## Inferring quantum critical parameters from dielectric and soft-mode data

A model series derived from SrTiO$_3$ has substituted fraction $x$. It is paraelectric at $x=0$ and becomes ferroelectric as $x$ grows. The readings below are made for this exercise; errors are independent standard errors.

| Quantity | Reading | Error |
|---|---|---|
| $T_1$ at $x_1=$ 0.010 | 17.3 K | 0.3 K |
| $T_3$ at $x_3=$ 0.020 | 27.8 K | 0.3 K |
| $T_2$ at $x_2=$ 0.040 | 41.9 K | 0.3 K |
| Soft-mode energy $E_0$ at $q=0$ | 1.20 meV | 0.03 meV |
| Soft-mode energy $E_1$ at $q_1$ | 3.90 meV | 0.05 meV |
| Static permittivity $\varepsilon$ | 21000 | 400 |

The $T_i$ are Curie temperatures. The last three rows refer to $x=0$ at 4 K, and $q_1=$ 0.05 $\times\,2\pi/a$. We seek the critical fraction $x_c$, the mode velocity $c$ and the quartic coefficient $\beta$ of the polarisation energy.

### Model

The crystal is treated as cubic and isotropic, with energy density $\tfrac12\alpha P^2+\tfrac14\beta(P^2)^2$ plus gradient terms. Two transverse branches have $\omega^2=D^2+c^2q^2$. The longitudinal branch is taken as hard, its fluctuations constant. With $P=Z\phi$ and kinetic energy density $\tfrac12\dot\phi^2$,

$$\alpha=\frac{1}{\varepsilon_0(\varepsilon-\varepsilon_\infty)}=\frac{D^2}{Z^2}.$$

Each branch contributes the thermal sum, per volume,

$$W=\int\!\frac{d^3q}{(2\pi)^3}\frac{\hbar n}{\omega}=\frac{(kT)^2}{12\hbar c^3}J(y),\qquad y=\frac{\hbar D}{kT},$$

$$J(y)=\frac{6}{\pi^2}\int_0^\infty\!\frac{u^2\,du}{\sqrt{u^2+y^2}\,\bigl(e^{\sqrt{u^2+y^2}}-1\bigr)},\qquad J(0)=1,$$

where $n$ is the Bose function and $kT\ll\hbar c\Lambda$ for a momentum cutoff $\Lambda$.

Averaging the second derivative of the quartic energy over Gaussian fluctuations shifts $\alpha$ by $\beta\langle P^2+2P_x^2\rangle$. Transversality gives $\langle P_x^2\rangle=\tfrac23Z^2W$, so the shift is $\tfrac{10}{3}\beta Z^2W$ and

$$D^2=r+\lambda W,\qquad \lambda=\tfrac{10}{3}\beta Z^4.$$

Zero-point motion adds a constant to $r$ and, for $D\ll c\Lambda$, a term $-\ell D^2$ with

$$\ell=\frac{\lambda_b\hbar}{8\pi^2c^3}\left[\ln\frac{2c\Lambda}{D}-\frac12\right],$$

where $\lambda_b$ is the bare coupling. Moving this term to the left divides the bare $r$, $\lambda$ and $\beta$ by $1+\ell$. We hold $\ell$ at its value for $x=0$, so the inferred $\beta$ is an effective coefficient at that gap.

Let $r$ be linear in $x$ and vanish at $x_c$, with $c$, $Z$ and $\beta$ independent of $x$. Then, with $\kappa=\lambda\hbar/(12c^3)$,

$$(\hbar D)^2=E_0^2\left(1-\frac{x}{x_c}\right)+\kappa(kT)^2J(y).$$

At $T=0$ this gives $1/(\varepsilon-\varepsilon_\infty)\propto x_c-x$, up to the logarithm in $\ell$. Setting $D=0$ gives

$$T_c^2=\Theta^2\left(\frac{x}{x_c}-1\right),\qquad \kappa=\frac{E_0^2}{(k\Theta)^2},$$

hence $T_c\propto(x-x_c)^{1/2}$.

### Inversion

The outer two Curie temperatures fix the line $T_c^2(x)$:

$$\Theta^2=\frac{x_1T_2^2-x_2T_1^2}{x_2-x_1},\qquad x_c=\frac{x_1T_2^2-x_2T_1^2}{T_2^2-T_1^2}.$$

They give $\Theta=$ 13.6 K. The line predicts 28.0 K at $x_3$, within one standard error of the reading.

The squared Curie temperature $T_c^2$ is plotted against the substituted fraction $x$, with the line fixed by the two outer readings. The middle reading, which was not used to fix the line, lies close to it. Extrapolated below the readings, the line crosses zero at $x_c=$ 0.00383 and reaches $-\Theta^2$ at $x=0$.

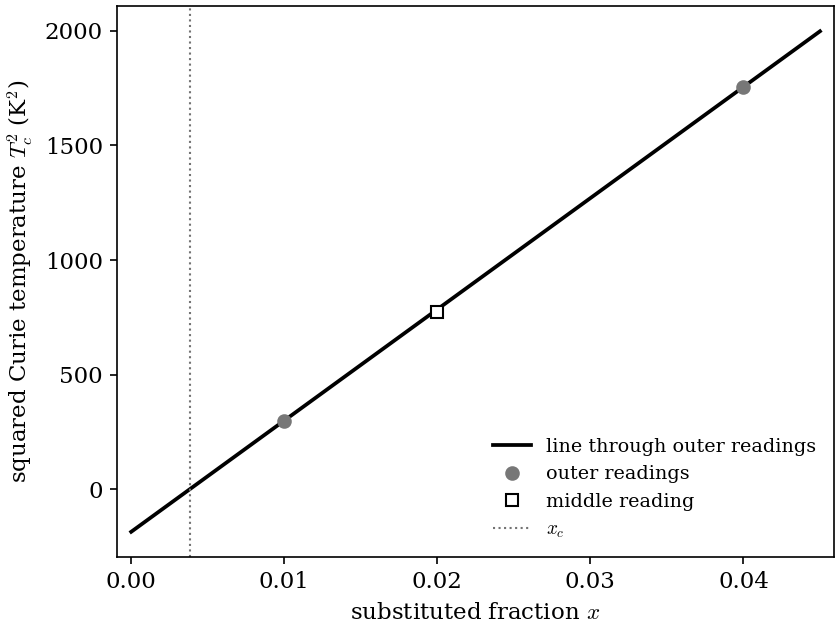

Write $G=E_1^2-E_0^2$. The dispersion gives $c=\sqrt G/(\hbar q_1)$, and eliminating $\lambda$ and $Z$ yields

$$\beta=\frac{18\,G^{3/2}}{5\,q_1^3\,\varepsilon_0^2(\varepsilon-\varepsilon_\infty)^2(k\Theta)^2E_0^2}.$$

We use the compiled values $a=$ 3.905 Å (room temperature; Zhang 2017) and $\varepsilon_\infty=$ 5.2 (temperature not stated; Pishtshev 2010), applied here without error. Identifying $E_0^2$ with $\hbar^2r$ neglects a thermal share of 0.42 percent at 4 K, less than the relative error of $E_0^2$.

### Errors

Let $\sigma_T,\sigma_0,\sigma_1,\sigma_\varepsilon$ be the errors of the Curie temperatures, $E_0$, $E_1$ and $\varepsilon$. To first order,

$$\sigma_{\Theta^2}=\frac{2\sigma_T\sqrt{x_1^2T_2^2+x_2^2T_1^2}}{x_2-x_1},$$

$$\sigma_{x_c}=\frac{2\sigma_T\sqrt{T_1^2(x_2-x_c)^2+T_2^2(x_1-x_c)^2}}{T_2^2-T_1^2},$$

$$\frac{\sigma_c}{c}=\frac{\sqrt{E_1^2\sigma_1^2+E_0^2\sigma_0^2}}{G}.$$

Since $E_0$ enters $\beta$ twice, its two contributions are added before squaring:

$$\left(\frac{\sigma_\beta}{\beta}\right)^2=\left(\frac{\sigma_{\Theta^2}}{\Theta^2}\right)^2+\left(2+\frac{3E_0^2}{G}\right)^2\frac{\sigma_0^2}{E_0^2}+\left(\frac{3E_1}{G}\right)^2\sigma_1^2+\frac{4\sigma_\varepsilon^2}{(\varepsilon-\varepsilon_\infty)^2}.$$

| Parameter | Inferred value | Error |
|---|---|---|
| $x_c$ | 0.00383 | 2.8 × 10⁻⁴ |
| $c$ (m/s) | 7010 | 100 |
| $\beta$ (J m$^5$ C$^{-4}$) | 3.21 × 10¹⁰ | 3.8 × 10⁹ |

The largest contribution to $\sigma_\beta$ comes from $\Theta^2$, the extrapolation of $T_c^2$ to $x=0$.

### Consequences at the critical point

At $x=x_c$ the gap equation becomes $y^2=\kappa J(y)$. Its solution $y=$ 0.739 is independent of temperature, so $D\propto T$ and

$$\frac{1}{\varepsilon-\varepsilon_\infty}=\frac{J(y)}{(\varepsilon-\varepsilon_\infty)_{0}}\left(\frac{T}{\Theta}\right)^2,$$

where the subscript 0 marks the reading at $x=0$. The self-consistent gap keeps the $T^2$ law and multiplies its coefficient by $J(y)=$ 0.524. At 50 K the model predicts $\varepsilon-\varepsilon_\infty=$ 2990.

In a uniaxial model the dipolar term changes the critical dispersion to $\omega^2=c^2q_\perp^2+\Omega^2q_z^2/q_\perp^2$ for $q_z\ll q_\perp$. For $kT\ll\hbar\Omega$, substituting $s=\Omega q_z/q_\perp$ gives

$$W=\frac{\zeta(3)(kT)^3}{4\pi\hbar^2\Omega c^3}.$$

With $r$ again linear in $x$, the quantity to extrapolate linearly is then $T_c^3$, and $T_c\propto(x-x_c)^{1/3}$.